# Tucker's quantum responsivity and quantum admittance

A tunnel junction held at the voltage $U(t)=V+u\cos\omega t$ carries an alternating current at the frequency $\omega$, and its mean current changes. For small $u$ both responses follow from the dc quasiparticle characteristic $I(V)$. The first derivation below computes the current as a function of time under a classical voltage. The second replaces the drive by the photons of a resonator and computes transition rates and level shifts.

## Model, conventions and result

The elementary charge is $e>0$, and $v=\hbar\omega/e$ is the photon voltage. The uncoupled electrodes have the Hamiltonian $H_0$, with eigenstates $|s\rangle$, energies $E_s$ measured from the chemical potentials, and thermal weights $p_s$. The operator $A$ moves one electron through the barrier in the sense that carries positive current. The operator $N$ counts these transfers, so that $[N,A]=A$ and $[N,H_0]=0$. The Hamiltonian and the current operator are

$$H=H_0-eNU(t)+A+A^\dagger,\qquad \hat I=\frac{ie}{\hbar}[H,N]=\frac{ie}{\hbar}(A^\dagger-A).\tag{1}$$

We work to second order in $A$. Averages of $AA$ and $A^\dagger A^\dagger$, which describe the Josephson pair current, are left out, so every result refers to the quasiparticle current.

At a constant voltage $V$ the golden rule gives the forward and backward rates

$$\begin{aligned}\Gamma_+(V)&=\frac{2\pi}{\hbar}\sum_{s,s'}p_s|\langle s'|A|s\rangle|^2\,\delta(E_{s'}-E_s-eV),\\ \Gamma_-(V)&=\frac{2\pi}{\hbar}\sum_{s,s'}p_s|\langle s'|A^\dagger|s\rangle|^2\,\delta(E_{s'}-E_s+eV),\end{aligned}\tag{2}$$

and the dc characteristic is $I(V)=e[\Gamma_+(V)-\Gamma_-(V)]$. We assume that $I(V)-V/R_N$, with $R_N$ the normal resistance, falls off at least as fast as $1/V$ at large voltage. Its Kramers–Kronig transform is the principal-value integral

$$I_K(V)=\frac1\pi\,\mathrm{p.v.}\!\int_{-\infty}^{\infty}\frac{I(V')-V'/R_N}{V'-V}\,dV'.\tag{3}$$

Both derivations produce this integral without the subtraction and with a band cutoff $|V'|<W$. The ohmic term then contributes

$$\frac{1}{\pi R_N}\left[2W+V\ln\frac{W-V}{W+V}\right].$$

The first part is independent of $V$ and cancels in differences, and the second vanishes as $W\to\infty$. In this limit the two forms are interchangeable in every difference taken below.

For any function $F$ of the bias we write

$$D_1F=F(V+v)-F(V-v),\qquad D_2F=F(V+v)-2F(V)+F(V-v).$$

The admittance $Y=G+iB$ is defined by the current linear in $u$,

$$\mathrm{Re}\,(Yue^{i\omega t})=u\,(G\cos\omega t-B\sin\omega t),$$

so a capacitor has $B>0$. The absorbed rf power is $P=Gu^2/2$. Where $G\neq0$, the current responsivity is $\mathcal R=\delta I_{\rm dc}/P$, with $\delta I_{\rm dc}$ the change of the mean current at fixed $V$. The results to be derived are

$$\mathcal R=\frac{e}{\hbar\omega}\,\frac{I(V+v)-2I(V)+I(V-v)}{I(V+v)-I(V-v)},\tag{4}$$

$$G=\frac{I(V+v)-I(V-v)}{2v},\qquad B=\frac{I_K(V+v)-2I_K(V)+I_K(V-v)}{2v}.\tag{5}$$

## First derivation: the retarded current under a classical voltage

### The current for an arbitrary waveform

Pass to the interaction picture with respect to $H_0-eNU(t)$. Because $A$ raises $N$ by one, it becomes $A(t)e^{-i\phi(t)}$, where

$$A(t)=e^{iH_0t/\hbar}Ae^{-iH_0t/\hbar},\qquad \phi(t)=\frac e\hbar\int^tU(t')\,dt'.$$

The whole effect of the voltage is now contained in the phase $\phi$. With the tunnelling term $H_T=A+A^\dagger$ switched on adiabatically in the remote past, the Kubo formula gives the mean current

$$\mathcal I(t)=-\frac i\hbar\int_{-\infty}^t\langle[\hat I(t),H_T(t')]\rangle\,dt'.$$

Of the four commutators, two are pair terms. The other two are complex conjugates of each other once their signs are included. With the delay $\tau=t-t'$ they combine to

$$\mathcal I(t)=\frac{2e}{\hbar^2}\,\mathrm{Re}\int_0^\infty\chi(\tau)\,e^{i[\phi(t)-\phi(t-\tau)]}\,d\tau,\qquad \chi(\tau)=\langle[A^\dagger(\tau),A(0)]\rangle.\tag{6}$$

To find the kernel, insert a complete set of states in each ordering of the operators. The ordering $\langle A^\dagger(\tau)A(0)\rangle$ contains $|\langle s'|A|s\rangle|^2e^{-i(E_{s'}-E_s)\tau/\hbar}$, and the opposite ordering contains $|\langle s'|A^\dagger|s\rangle|^2e^{i(E_{s'}-E_s)\tau/\hbar}$. By (2) these sums are Fourier transforms of $\Gamma_+$ and $\Gamma_-$, and their difference is

$$\chi(\tau)=\frac{\hbar}{2\pi}\int I(V')\,e^{-ieV'\tau/\hbar}\,dV'.\tag{7}$$

The dc characteristic therefore fixes the response to any waveform.

For a constant voltage the phase difference in (6) is $eV\tau/\hbar$. Define the corresponding complex integral

$$\Phi(V)=\frac{2e}{\hbar^2}\int_0^\infty\chi(\tau)\,e^{i(eV/\hbar+i0)\tau}\,d\tau=\frac i\pi\int\frac{I(V')\,dV'}{V-V'+i0}.$$

The identity $1/(y+i0)=\mathrm{p.v.}(1/y)-i\pi\delta(y)$ separates its two parts. Apart from the imaginary constant due to the cutoff,

$$\Phi(V)=I(V)-iI_K(V).\tag{8}$$

The real part returns the dc current, as (6) requires.

### Expansion in the drive

For $U=V+u\cos\omega t$ the phase difference is $eV\tau/\hbar+\theta$, with

$$\theta=a\,[\sin\omega t-\sin\omega(t-\tau)],\qquad a=\frac uv.$$

Since $|\theta|\le2a$ at every delay, the condition $a\ll1$ permits the expansion $e^{i\theta}=1+i\theta-\theta^2/2+\dots$ under the integral. The linear term is

$$i\theta=\frac a2\left[e^{i\omega t}\left(1-e^{-i\omega\tau}\right)-e^{-i\omega t}\left(1-e^{i\omega\tau}\right)\right].$$

A factor $e^{\pm i\omega\tau}$ inside the integral turns $\Phi(V)$ into $\Phi(V\pm v)$. The current of first order is thus

$$\mathcal I^{(1)}(t)=\frac a2\,\mathrm{Re}\left\{e^{i\omega t}[\Phi(V)-\Phi(V-v)]+e^{-i\omega t}[\Phi(V+v)-\Phi(V)]\right\}.$$

Replacing the second term by its complex conjugate leaves the real part unchanged and puts the current in the form $\mathrm{Re}(Yue^{i\omega t})$, with

$$Y=\frac{\Phi^*(V+v)-\Phi^*(V)+\Phi(V)-\Phi(V-v)}{2v}=\frac{D_1I+iD_2I_K}{2v}.\tag{9}$$

The two terms at the bias $V$ cancel in the real part and add in the imaginary part. This gives a first difference for $G$ and a second difference for $B$, and proves (5).

The linear term averages to zero over a period. The quadratic term has the average

$$-\tfrac12\overline{\theta^2}=-\frac{a^2}{2}(1-\cos\omega\tau)=\frac{a^2}{4}\left(e^{i\omega\tau}-2+e^{-i\omega\tau}\right).$$

The same shift rule, followed by taking the real part, gives

$$\delta I_{\rm dc}=\frac{u^2}{4v^2}\,D_2I.\tag{10}$$

By (9) the absorbed power is $P=u^2D_1I/4v$. The quotient is $\mathcal R=D_2I/(vD_1I)$, which is (4) because $1/v=e/\hbar\omega$.

## Second derivation: photon counting and level shifts

### The junction in a resonator

Connect a capacitance $C$ across the junction, and apply the dc bias through an inductance $L$ chosen so that $\omega=1/\sqrt{LC}$. Let $Q+CV$ be the charge that has passed through the inductor, and $\Psi$ the flux conjugate to $Q$. The capacitor holds the charge $CV+Q-eN$. Its energy, less the work $V(Q+CV)$ done by the source, equals $(Q-eN)^2/2C-eVN$ up to a constant. The Hamiltonian is therefore independent of time:

$$H=H_0-eVN+\frac{(Q-eN)^2}{2C}+\frac{\Psi^2}{2L}+A+A^\dagger.\tag{11}$$

Without tunnelling, its eigenstates are products of an electrode state and a state of $n$ photons in an oscillator centred at $Q=eN$. A transfer changes $N$ by one and moves this centre by $e$. Each matrix element of $A$ is consequently multiplied by the overlap of two displaced oscillator states.

In terms of ladder operators, $Q-eN=Q_0(b+b^\dagger)$ with $Q_0^2=\hbar\omega C/2$. A displacement by $\pm e$ is produced by $\exp[\pm\lambda(b^\dagger-b)]$, where

$$\lambda^2=\frac{e^2}{4Q_0^2}=\frac{e}{2Cv}.\tag{12}$$

Take $\lambda^2(2n+1)\ll1$ and expand the exponential. The overlaps of $|n\rangle$ with $|n-1\rangle$ and $|n+1\rangle$ have the magnitudes $\lambda\sqrt n$ and $\lambda\sqrt{n+1}$. The diagonal element is $1-\lambda^2(2n+1)/2$, because $\langle n|(b^\dagger-b)^2|n\rangle=-(2n+1)$. Changes by two or more photons have probabilities of order $\lambda^4$ or higher.

An absorbed photon adds $ev$ to the energy available to the electrodes, which is $eV$ in a forward transfer and $-eV$ in a backward one. An emitted photon subtracts $ev$. To order $\lambda^2$ there are thus six channels, and the golden-rule rate of each is a weight times one of the functions (2):

| Process | Weight | Forward | Backward |
|---|---|---|---|
| Absorption | $\lambda^2n$ | $\Gamma_+(V+v)$ | $\Gamma_-(V-v)$ |
| No photon exchanged | $1-\lambda^2(2n+1)$ | $\Gamma_+(V)$ | $\Gamma_-(V)$ |
| Emission | $\lambda^2(n+1)$ | $\Gamma_+(V-v)$ | $\Gamma_-(V+v)$ |

### Counting electrons and photons

The current $I_n$ in the presence of $n$ photons is $e$ times the sum of the forward rates less the sum of the backward rates. In the part proportional to $n$, forward absorption pairs with backward emission to form $I(V+v)$. Forward emission pairs with backward absorption to form $I(V-v)$, and the loss of weight in the middle row gives $-2I(V)$. Hence

$$I_n-I_0=\lambda^2n\,D_2I.\tag{13}$$

The photon number falls by one in each absorption and rises by one in each emission, whichever way the electron moves. Its mean rate of change is

$$\begin{aligned}\dot n&=-\lambda^2n\,[\Gamma_+(V+v)+\Gamma_-(V-v)]+\lambda^2(n+1)[\Gamma_+(V-v)+\Gamma_-(V+v)]\\&=-\kappa n+\lambda^2[\Gamma_+(V-v)+\Gamma_-(V+v)],\qquad \kappa=\frac{\lambda^2}{e}\,D_1I.\end{aligned}\tag{14}$$

The term independent of $n$ is spontaneous emission and is present without a signal. The power taken from the signal is $P=\hbar\omega\kappa n$. Dividing (13) by it gives

$$\mathcal R=\frac{\lambda^2n\,D_2I}{\hbar\omega\,n\,(\lambda^2/e)\,D_1I}=\frac{e}{\hbar\omega}\frac{D_2I}{D_1I},$$

which is (4). The ratio $D_2I/D_1I$ is thereby identified as the number of extra electrons transferred per net photon absorbed.

### The shift of the resonance

The same six channels, taken as virtual transitions, shift the energy levels. Without the oscillator, second-order perturbation theory gives a sum of squared matrix elements over energy denominators. These are $E_s-E_{s'}+eV$ for forward transfers and $E_s-E_{s'}-eV$ for backward ones. Averaging with $p_s$ and using (2), we obtain the two shifts

$$S_+(V)=\frac{\hbar}{2\pi}\,\mathrm{p.v.}\!\int\frac{\Gamma_+(V')}{V-V'}\,dV',\qquad S_-(V)=\frac{\hbar}{2\pi}\,\mathrm{p.v.}\!\int\frac{\Gamma_-(V')}{V'-V}\,dV'.$$

Apart from the constant due to the cutoff, their sum is

$$S(V)=S_+(V)+S_-(V)=-\frac{\hbar}{2e}\,I_K(V).$$

With the oscillator present, each channel enters with the weight and the shifted argument listed in the table. Level $n$ moves by

$$\begin{aligned}\delta E_n={}&[1-\lambda^2(2n+1)]\,S(V)+\lambda^2n\,[S_+(V+v)+S_-(V-v)]\\&+\lambda^2(n+1)[S_+(V-v)+S_-(V+v)].\end{aligned}$$

This is linear in $n$, so the levels remain equally spaced. The spacing changes by $\lambda^2D_2S$, and the resonance frequency by

$$\delta\omega=-\frac{\lambda^2}{2e}\,D_2I_K.\tag{15}$$

### From damping and shift to admittance

A resonator shunted by an admittance $Y$ has free oscillations $e^{i\Omega t}$ that satisfy

$$i\Omega C+\frac{1}{i\Omega L}+Y=0.$$

For $|Y|\ll\omega C$, expansion about $\Omega=\omega$ gives $2iC(\Omega-\omega)+Y=0$, so that $\Omega-\omega=(-B+iG)/2C$. The frequency moves by $-B/2C$. The amplitude decays at the rate $G/2C$, and the energy at the rate $G/C$. Equating these to (15) and (14), and using $\lambda^2/e=1/2Cv$ from (12), we find

$$G=C\kappa=\frac{D_1I}{2v},\qquad B=-2C\,\delta\omega=\frac{D_2I_K}{2v}.$$

This is (5), and the auxiliary capacitance has dropped out. Finally, a classical oscillation of amplitude $u$ stores the energy $Cu^2/2$. Setting this equal to $n\hbar\omega$ gives

$$\lambda^2n=\frac{u^2}{4v^2},\tag{16}$$

which turns (13) into (10).

## The quantum limit

Let $d_+=I(V+v)-I(V)$ and $d_-=I(V)-I(V-v)$ be the rises of the current over one photon voltage above and below the bias. Then (4) reads

$$\mathcal R=\frac{e}{\hbar\omega}\,\frac{d_+-d_-}{d_++d_-}.$$

For a nondecreasing characteristic neither rise is negative, and $|\mathcal R|\le e/\hbar\omega$. The quantum value $\mathcal R=e/\hbar\omega$, one electron per photon, is reached when $d_-=0$ and $d_+>0$. This holds when the bias lies less than $v$ below a sharp step and the characteristic is flat from $V-v$ to $V$.

If instead $I$ and $I_K$ are smooth at the bias and $I'\neq0$, Taylor expansion for $\omega\to0$ gives

$$G\to I'(V),\qquad \mathcal R\to\frac{I''(V)}{2I'(V)},\qquad \frac B\omega\to\frac{\hbar}{2e}\,I_K''(V).$$

### A model Nb/AlOx/Nb mixer at 345 GHz

We model the junction by two identical BCS electrodes at zero temperature, with a tunnelling matrix element and a normal density of states that are independent of energy. The assumed gap is $\Delta$ = 1.4 meV and the assumed normal resistance is $R_N$ = 20 Ω, so the numbers below belong to this model. The characteristic is odd and vanishes for $|V|<V_g=2\Delta/e$. For $x=V/V_g>1$, with $I_g=V_g/R_N$,

$$\begin{aligned}I(V)&=\frac{1}{eR_N}\int_\Delta^{eV-\Delta}\frac{E\,(eV-E)\,dE}{\sqrt{E^2-\Delta^2}\,\sqrt{(eV-E)^2-\Delta^2}}\\&=I_g\left[x\,\mathbf E(1-x^{-2})-\frac{\mathbf K(1-x^{-2})}{2x}\right].\end{aligned}$$

Here $\mathbf K(m)$ and $\mathbf E(m)$ are the complete elliptic integrals with parameter $m$. At $V_g$ = 2.80 mV the current jumps by $\pi I_g/4$ = 0.110 mA.

The function $I_g[\tfrac12\mathbf K(x^2)-\mathbf E(x^2)-ix]$ is analytic in the upper half of the $x$ plane and vanishes at infinity. On the real axis its imaginary part is $I-V/R_N$. By the Kramers–Kronig relation its real part is the transform (3), which is even in $x$:

$$\frac{I_K}{I_g}=\begin{cases}\tfrac12\mathbf K(x^2)-\mathbf E(x^2),&|x|<1,\\[4pt]\left(x-\dfrac1{2x}\right)\mathbf K(x^{-2})-x\,\mathbf E(x^{-2}),&x>1.\end{cases}$$

At 345 GHz the photon voltage is $v$ = 1.43 mV, which is smaller than $V_g$. In the window $V_g-v<V<V_g$, from 1.37 to 2.80 mV, both $I(V)$ and $I(V-v)$ vanish. There $G=I(V+v)/2v$, and the responsivity has the quantum value 701 A/W. The table evaluates (4) and (5) at five biases, at each of which $I(V-v)=0$.

| $V$ (mV) | $I(V)$ (mA) | $I(V+v)$ (mA) | $G$ (mS) | $B$ (mS) | $\mathcal R$ (A/W) |
|---|---|---|---|---|---|
| 1.0 | 0 | 0 | 0 | 25.1 | undefined |
| 1.6 | 0 | 0.123 | 43.2 | 30.0 | 701 |
| 2.1 | 0 | 0.152 | 53.1 | 3.5 | 701 |
| 2.6 | 0 | 0.179 | 62.8 | -38.4 | 701 |
| 3.2 | 0.133 | 0.212 | 74.2 | -40.1 | −180 |

In the first row one photon cannot bridge the gap, but the virtual transitions give a capacitive susceptance. In the last row the step lies below the bias, $d_->d_+$, and the responsivity is negative.

Near the step $I_K$ diverges as $-(I_g/4)\ln|1-x|$. By (5), $B$ tends to $+\infty$ at the lower edge of the window and to $-\infty$ at the upper edge. It is continuous between them and passes through zero at 2.16 mV, where the admittance is that of a resistance of 18.4 Ω.

Equation (5), evaluated inside the window $V_g-v<V<V_g$, gives the conductance and susceptance plotted here against the bias for $\Delta$ = 1.4 meV and $R_N$ = 20 Ω at 345 GHz. The conductance rises slowly from 38.5 mS at the lower edge, while the susceptance falls from capacitive to inductive values, crossing zero at 2.16 mV and steepening towards its logarithmic divergences at the two edges. The responsivity keeps the quantum value $e/\hbar\omega$ over this whole range.

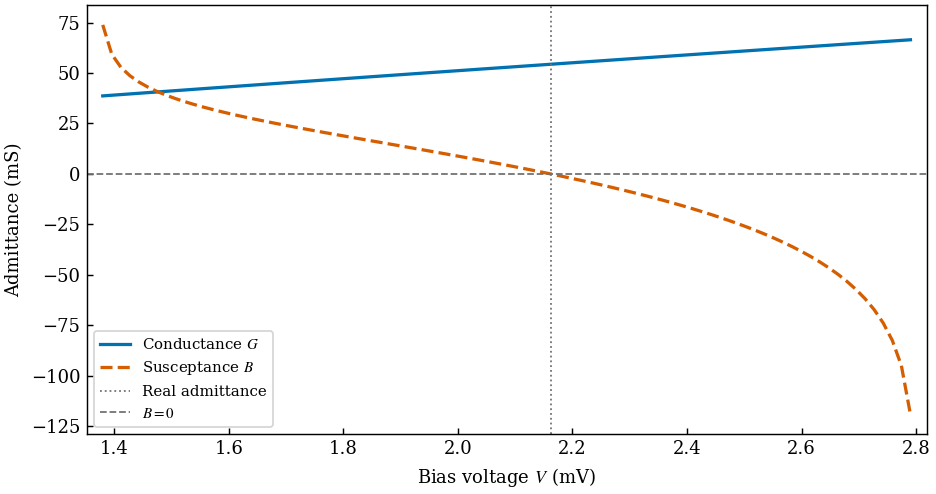

At $V$ = 2.1 mV, a drive with $u/v$ = 0.1 delivers 0.541 nW and produces $\delta I_{\rm dc}$ = 379 nA. For mixing, apply two tones of amplitudes $u_1$ and $u_2$ separated by $\omega_{\rm IF}$. They form one tone of squared amplitude $u_1^2+u_2^2+2u_1u_2\cos\omega_{\rm IF}t$. For $u_1+u_2\ll v$, $\omega_{\rm IF}\to0$ and fixed $V$, equation (10) gives a beat current of amplitude $2\mathcal R\sqrt{P_1P_2}$, where $P_k=Gu_k^2/2$.

## What each route assumes

**Both routes** use the tunnelling Hamiltonian to second order, with electrodes that stay in thermal equilibrium, and omit the pair terms. The voltage shifts all levels of an electrode rigidly and changes neither the spectra nor the matrix elements. The band cutoff is taken to infinity. The voltages $V$ and $V\pm v$ must avoid any jump of $I$, where $I_K$ diverges. The admittance is that of the tunnelling current, so the geometric capacitance of the junction adds to it in parallel.

**The first route** treats the voltage as a prescribed classical function, which requires a source whose voltage is unaffected by the junction current. It assumes a retarded response, switched on adiabatically. The restriction to positive delays in (6) produces the Kramers–Kronig transform and fixes the sign of $B$. Equation (6) holds for any amplitude and waveform; the condition $u\ll v$ enters afterwards, in the expansion of the phase factor.

**The second route** treats the field as one quantized mode with no loss other than the junction. It uses the golden rule and stationary perturbation theory, with $\lambda^2(2n+1)\ll1$ and weak loading, $|Y|\ll\omega C$. It needs no definite phase of the field: (13) and (14) are linear in $n$ and so hold for a distribution of photon numbers, with $n$ replaced by its mean. The signal response is defined by subtracting the current and the emission present at $n=0$. The responsivity follows from counting electrons and photons, $G$ from the damping, and $B$ from the shift of the resonance. The Kramers–Kronig transform arises from the energy denominators, and the sign of $B$ from the direction of the level shift.

Since $C$ is absent from the results, it may be taken to infinity at fixed $\omega$ and $u$. Then $\lambda^2\to0$, the loading condition is met, and the spontaneous term in (14) vanishes. By (16) the remaining condition $\lambda^2(2n+1)\ll1$ becomes $u^2/2v^2\ll1$, which is the small-signal condition of the first route.